Suppose you want a three-level ladder whose two steps match to within 0.1 eV, so that one energy quantum fits both. The model is a spinless electron on a sphere of radius 0.8 Å, midway between two fixed charges $-e$ at distance $d$ from the centre. The levels, labelled by the angular momentum $m$ along the charge axis, come from diagonalising the Coulomb repulsion and kinetic energy with orbital angular momenta $l=0,2,4$ mixed. Which $d$ should you set, how accurately, and how large is the step?

Start in panel (c), where the solid pink curve enters and leaves the grey band. I read the edges as 1.323 and 1.388 Å, each to about ±0.003 Å. The midpoint gives the setting, and half the width gives the tolerance:

$$d = 1.355\ \text{Å},\qquad \Delta d = \frac{1.388-1.323}{2} \approx 0.033 \pm 0.003\ \text{Å}.$$

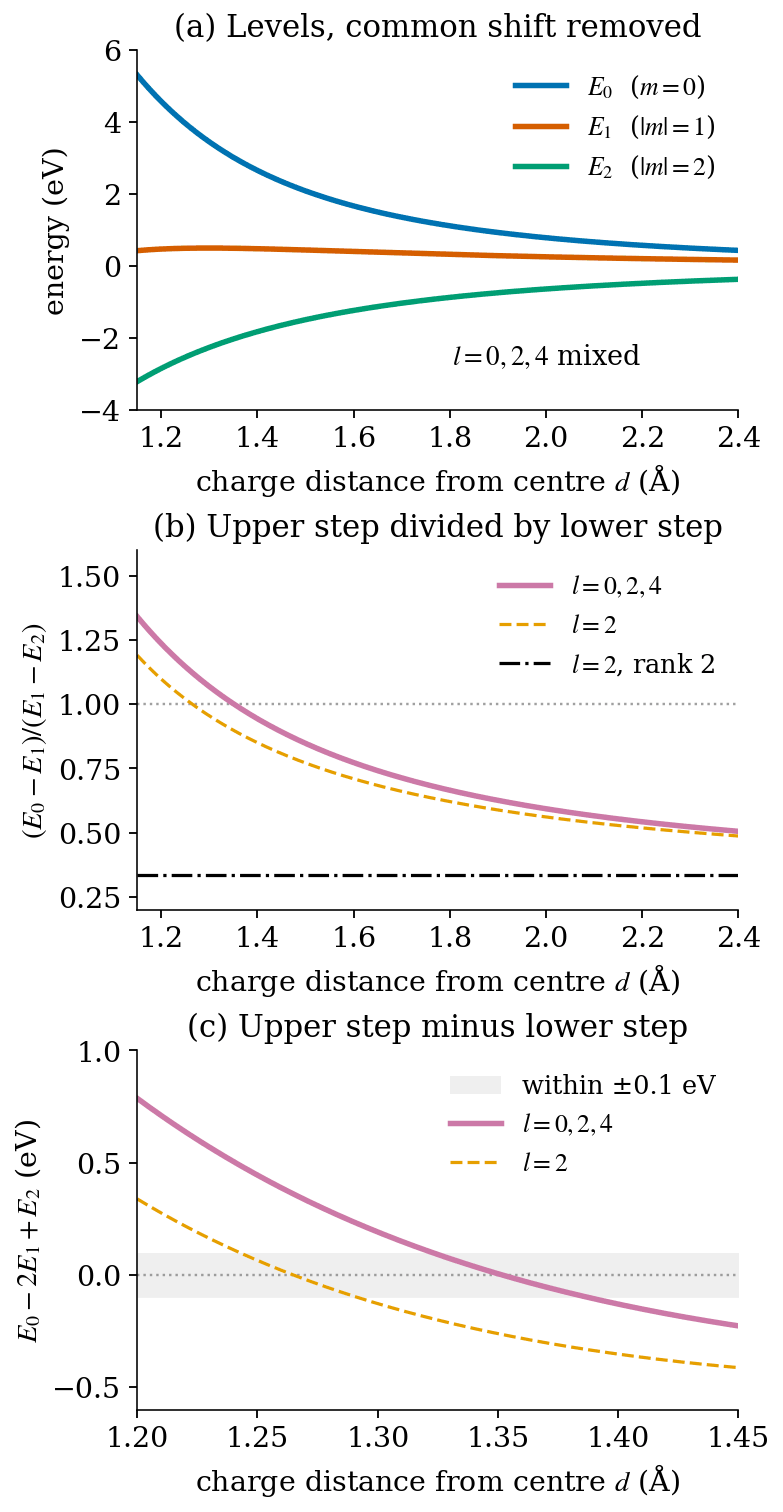

Now go to the same $d$ in panel (a). The blue level lies at $3.0\pm0.1$ eV and the teal one at $-2.0\pm0.1$ eV. The mean step needs only these two:

$$\frac{E_0-E_2}{2}=\frac{3.0-(-2.0)}{2}=2.5\pm0.1\ \text{eV}.$$

The match depends on the rank-4 part of the field. Rank 2 alone, acting within $l=2$, holds the step ratio at the black line in (b), whatever the distance. Relative to rank 2, rank 4 grows as $1/d^2$ when the charges approach; it raises $m=0$ and lowers $|m|=1$, which widens the upper step and narrows the lower.

Mixing matters for the setting too. In (c), find where the dashed $l=2$ curve crosses zero, then go straight up to the pink curve: a ladder set there would miss the 0.1 eV target more than threefold.

So choose 1.355 Å and hold it to 0.03 Å within this model. A real ion, with radial extent, overlap and covalent bonding, would need its own calculation.